# Pauling bond-valence charge of surface hydroxyls

A surface oxygen carries a formal charge that follows from counting its bonds. The six problems below build this count, turn it into a ranking of proton acceptors and donors, and apply it to the terminal OH on seven-coordinate Hf in monoclinic HfO$_2$.

**Conventions**

- Charges are in units of the elementary charge $e$. Oxygen has formal charge $-2$, a proton $+1$, and a metal cation $+z$.
- $c$ is the number of coordination places of the cation. The place taken by the surface group counts, and so does a place that is empty for the moment.
- $n$ is the number of cations bound to an oxygen, and $m$ the number of protons on it.
- A group is *terminal* for $n=1$, *bridging* for $n=2$ and *threefold* for $n=3$.
- These charges are bookkeeping quantities of an ionic model, not electron densities.

## Problem 1: Charge per bond

A cation of valence $z$ shares its charge equally among its $c$ places.

(a) Find the charge of an oxygen bound to $n$ such cations and to no proton.

(b) In a model HfO$_2$ lattice every Hf has seven oxygen neighbours, and every oxygen has either three or four Hf neighbours. Find the share of each kind of oxygen and show that the lattice is neutral.

### Solution

(a) Equal sharing gives each bond the Pauling bond valence

$$s=\frac{z}{c}.$$

The oxygen receives $s$ from each of its $n$ cations and brings $-2$ itself:

$$q=ns-2 .$$

(b) Each formula unit has one Hf and therefore seven Hf–O bonds. They end on two oxygens, so the mean oxygen coordination is $7/2$. If a fraction $x$ of the oxygens is threefold, then

$$3x+4(1-x)=\frac72\quad\Rightarrow\quad x=\frac12 .$$

Half the oxygens are threefold and half are fourfold. With $z=4$ and $c=7$ the bond valence is $s=4/7$, and the two kinds carry

$$q_3=\frac{12}{7}-2=-\frac27,\qquad q_4=\frac{16}{7}-2=+\frac27 .$$

The charges cancel in pairs. Each Hf has given away its full charge, $7\times 4/7=4$, so nothing is left on the cations and the lattice is neutral. A single oxygen can thus have a nonzero formal charge in a neutral crystal.

## Problem 2: Adding protons

Each proton now gives its whole charge to the one oxygen that holds it. Hydrogen bonds are left out of the model.

(a) Write the charge of an oxygen with $n$ cations and $m$ protons.

(b) Tabulate it for $s=4/7$.

(c) Some places on the cations may be empty. Show that the charges of all oxygens, together with what remains on the cations, add up to the total ionic charge.

### Solution

(a) The protons add $m$ to the result of Problem 1:

$$\boxed{\,q(n,m)=\frac{nz}{c}+m-2\,}$$

If the cations around the oxygen differ, the same argument replaces $nz/c$ by the sum of $z_i/c_i$ over the cations.

(b) For tetravalent cations with seven places:

| Group | $m=0$ | $m=1$ | $m=2$ |
|---|---|---|---|
| terminal, $n=1$ | $-10/7$ | $-3/7$ | $+4/7$ |
| bridging, $n=2$ | $-6/7$ | $+1/7$ | $+8/7$ |
| threefold, $n=3$ | $-2/7$ | $+5/7$ | $+12/7$ |

One step to the right adds a proton and raises $q$ by 1. One step down adds a cation and raises $q$ by $s=4/7$.

(c) A cation with $b$ of its $c$ places filled has given away $bs$ and keeps

$$r=z-bs=(c-b)s .$$

Let the system contain $N_\mathrm{c}$ cations, $N_\mathrm{O}$ oxygens, $M$ protons and $B$ cation–oxygen bonds. Summing over oxygens and over cations gives

$$\sum q=Bs+M-2N_\mathrm{O},\qquad \sum r=zN_\mathrm{c}-Bs .$$

The bond terms cancel in the total:

$$\sum q+\sum r=zN_\mathrm{c}+M-2N_\mathrm{O}.$$

This is the total ionic charge. Forming or breaking bonds moves formal charge between atoms and leaves the sum unchanged.

## Problem 3: Water on an open Hf site

A surface Hf has six filled places and one empty place. A water molecule binds there through its oxygen. It may then pass a proton to a nearby oxygen that is bound to $k$ other Hf ions and holds no proton.

(a) Follow the formal charges through the adsorption.

(b) Follow them through the proton transfer.

### Solution

(a) Before adsorption the Hf keeps $r=(7-6)s=4/7$. The free water oxygen has $n=0$ and $m=2$, so its charge is 0. After adsorption the Hf has all seven places filled and keeps nothing, while the water oxygen has

$$q(1,2)=s+2-2=+\frac47 .$$

The charge $4/7$ has moved from the open Hf site to the oxygen of the bound water.

(b) The transfer is

$$\mathrm{Hf{-}OH_2}+\mathrm{O}_{(k)}\;\rightarrow\;\mathrm{Hf{-}OH}+\mathrm{O}_{(k)}\mathrm{H}.$$

The charges change as follows:

| | Oxygen on the Hf site | Neighbouring oxygen | Sum |
|---|---|---|---|
| before | $s$ | $ks-2$ | $(k+1)s-2$ |
| after | $s-1$ | $ks-1$ | $(k+1)s-2$ |

The sum is the same in both rows, as Problem 2 requires. Charge conservation therefore permits both states, and an energy is needed to choose between them.

## Problem 4: From charge to acceptor and donor strength

Take a model energy with three premises:

- A group of charge $q$ costs $\tfrac12Uq^2$, with the same $U>0$ for every group.
- Every O–H bond contributes the same further energy. The proton chemical potential $\mu$ is counted from this common value.
- Different groups do not interact.

(a) Find the energy of proton uptake by a group of charge $q$, and rank acceptors and donors.

(b) Find the energy of moving a proton from a donor of charge $q_\mathrm{D}$ to an acceptor of charge $q_\mathrm{A}$. Both charges are taken before the transfer.

(c) Does a positive donor next to a negative acceptor suffice for a downhill transfer?

### Solution

(a) Uptake changes $q$ to $q+1$ and takes one proton from the reservoir:

$$\Delta E_\mathrm{up}=\frac U2\left[(q+1)^2-q^2\right]-\mu=U\left(q+\tfrac12\right)-\mu .$$

The lower the charge, the lower the uptake energy and the stronger the acceptor. Release from a group of charge $q$ reverses an uptake that starts at $q-1$:

$$\Delta E_\mathrm{rel}=\mu-U\left(q-\tfrac12\right).$$

The higher the charge, the lower the release energy and the stronger the donor.

For groups with equal $m$ and the same $s$, the charge rises by $s$ with each further cation. A terminal OH is therefore a stronger acceptor than a bridging OH, and a bridging OH is a stronger donor than a terminal OH.

(b) The donor goes to $q_\mathrm{D}-1$ and the acceptor to $q_\mathrm{A}+1$. Adding release and uptake removes $\mu$:

$$\Delta E_\mathrm{tr}=-U\left(q_\mathrm{D}-\tfrac12\right)+U\left(q_\mathrm{A}+\tfrac12\right)=U\left(1-q_\mathrm{D}+q_\mathrm{A}\right).$$

The transfer is downhill when

$$q_\mathrm{D}-q_\mathrm{A}>1 .$$

(c) No. Take the bridging OH with $+1/7$ as donor and the terminal OH with $-3/7$ as acceptor. The difference is $4/7$, which is less than 1, and the transfer costs $3U/7$. The reason is visible in the final charges: the donor becomes a bridging oxygen with $-6/7$, which is a stronger acceptor than the terminal OH was.

Two comparisons must therefore be kept apart. Ranking two groups as acceptors, or two groups as donors, needs the order of their charges. Predicting a transfer between them needs a charge difference above 1.

A special case is the transfer between two identical OH groups, which turns them into one O and one OH$_2$. Here $q_\mathrm{D}=q_\mathrm{A}$, so the cost is $U$ whatever the coordination.

## Problem 5: When does bound water dissociate?

Return to the proton transfer of Problem 3, now with general $z$ and $c$, and use the energy of Problem 4.

(a) Find the transfer energy and the coordination number at which it changes sign.

(b) For $z=4$, compare six, seven and eight places with a bridging ($k=2$) and a threefold ($k=3$) neighbour.

### Solution

(a) The donor is the bound water with $q_\mathrm{D}=s$. The acceptor is the neighbouring oxygen with $q_\mathrm{A}=ks-2$. Inserting both gives

$$\Delta E_\mathrm{diss}=U\left(1-s+ks-2\right)=U\left[(k-1)\frac zc-1\right].$$

For $k\ge2$ the sign changes at

$$c^*=(k-1)z ,$$

and dissociation is downhill for $c>c^*$. A larger $c$ means weaker bonds. The neighbouring oxygen then receives less charge from its $k$ cations and becomes a stronger acceptor. The bound water also becomes a weaker donor, but its charge falls by one bond's share while that of the neighbour falls by $k$ shares.

(b) For $z=4$ the limits are $c^*=4$ for a bridging neighbour and $c^*=8$ for a threefold one.

| $c$ | $q$ of terminal OH | $\Delta E_\mathrm{diss}/U$, $k=2$ | $\Delta E_\mathrm{diss}/U$, $k=3$ |
|---|---|---|---|
| 6 | $-1/3$ | $-1/3$ | $+1/3$ |
| 7 | $-3/7$ | $-3/7$ | $+1/7$ |
| 8 | $-1/2$ | $-1/2$ | $0$ |

The second and third columns agree because both equal $s-1$. For a bridging neighbour the dissociation energy is thus $U$ times the charge of the terminal OH that is formed.

At which coordination numbers does bound water give up a proton downhill? The plot shows $\Delta E_\mathrm{diss}/U$ against $c$ for $z=4$, with $c$ drawn as continuous although only whole numbers occur. Both curves fall with $c$ and cross zero at $c^*=4$ and $c^*=8$, so at seven places dissociation is downhill beside a bridging oxygen and uphill beside a threefold one.

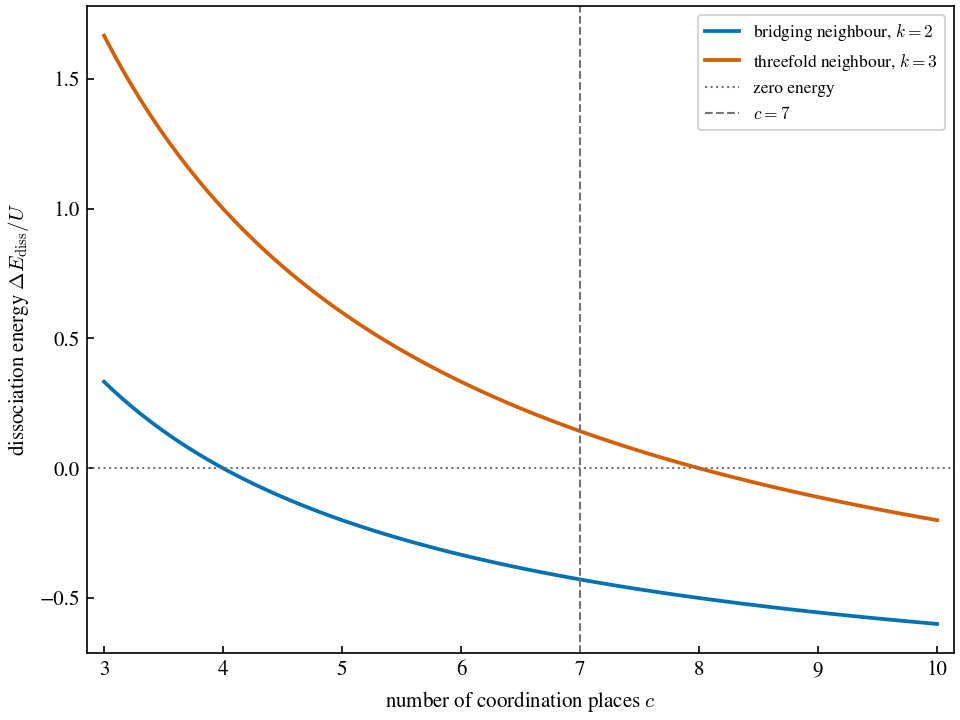

## Problem 6: Terminal OH on seven-coordinate Hf

Apply the results to a terminal OH on monoclinic HfO$_2$. The Hf has seven oxygen neighbours, one of which is the oxygen of the OH. Neighbouring groups are those in the table of Problem 2. For energies use an assumed $U$ of 1 eV, and for populations a temperature of 600 K. The energies and populations are those of this model.

(a) Give the charge of the terminal OH and of its forms with one proton less and one more.

(b) From which groups does it accept a proton downhill, and to which does it donate one downhill?

(c) At which $\mu$ does each group take up a proton? Find the range in which terminal OH, bridging OH and proton-free threefold oxygen are all the lowest-energy forms of their groups.

(d) Compare the populations of dissociated and molecular water beside a bridging and beside a threefold oxygen. Count one state for each of the two arrangements.

### Solution

(a) With $n=1$, $z=4$, $c=7$ and $m=1$:

$$q=\frac47+1-2=-\frac37 .$$

In decimals this is −0.429 $e$. Removing the proton gives a terminal O with $-10/7$, and adding one gives a terminal OH$_2$ with $+4/7$.

(b) As acceptor the terminal OH has $q_\mathrm{A}=-3/7$, so a downhill transfer needs a donor with

$$q_\mathrm{D}>1-\frac37=\frac47 .$$

In the table this holds for the threefold OH ($5/7$) and for the doubly protonated bridging and threefold groups ($8/7$ and $12/7$). It fails for the bridging OH ($1/7$). A terminal OH$_2$ lies exactly at the limit, and its transfer merely exchanges the two groups at zero energy.

As donor the terminal OH has $q_\mathrm{D}=-3/7$ and needs an acceptor with $q_\mathrm{A}<-10/7$. No group in the table satisfies this. Within this set the terminal OH has downhill partners as an acceptor and none as a donor.

(c) Uptake becomes favourable when $\Delta E_\mathrm{up}<0$, that is, for $\mu>U(q+\tfrac12)$:

| Uptake step | $q$ before | Threshold $\mu/U$ | Threshold $\mu$ (eV) |
|---|---|---|---|
| terminal O → OH | $-10/7$ | $-13/14$ | −0.929 |
| bridging O → OH | $-6/7$ | $-5/14$ | −0.357 |
| terminal OH → OH$_2$ | $-3/7$ | $+1/14$ | 0.0714 |
| threefold O → OH | $-2/7$ | $+3/14$ | 0.214 |
| bridging OH → OH$_2$ | $+1/7$ | $+9/14$ | 0.643 |
| threefold OH → OH$_2$ | $+5/7$ | $+17/14$ | 1.21 |

For each group the second threshold lies $U$ above the first, so the protons are taken up one at a time. The terminal group is an OH between $-13U/14$ and $U/14$. The bridging group is an OH between $-5U/14$ and $9U/14$. The threefold oxygen is free of protons below $3U/14$. All three conditions hold for

$$-\frac{5}{14}U<\mu<\frac1{14}U ,$$

a range of width $3U/7$, or 0.429 eV.

(d) Problem 5 gives the dissociation energies

$$\Delta E_\mathrm{diss}(k=2)=-\frac37U,\qquad \Delta E_\mathrm{diss}(k=3)=+\frac17U .$$

They are −0.429 eV and 0.143 eV. With one state for each arrangement, the Boltzmann ratio of dissociated to molecular water is

$$\frac{p_\mathrm{diss}}{p_\mathrm{mol}}=\exp\left(-\frac{\Delta E_\mathrm{diss}}{k_\mathrm{B}T}\right).$$

It is 3980 beside the bridging oxygen and 0.0631 beside the threefold oxygen. In this model, water on an open Hf site becomes a terminal OH with charge $-3/7$ when a bridging oxygen is there to take the proton. Beside a threefold oxygen it stays mainly molecular, with charge $+4/7$ on its oxygen.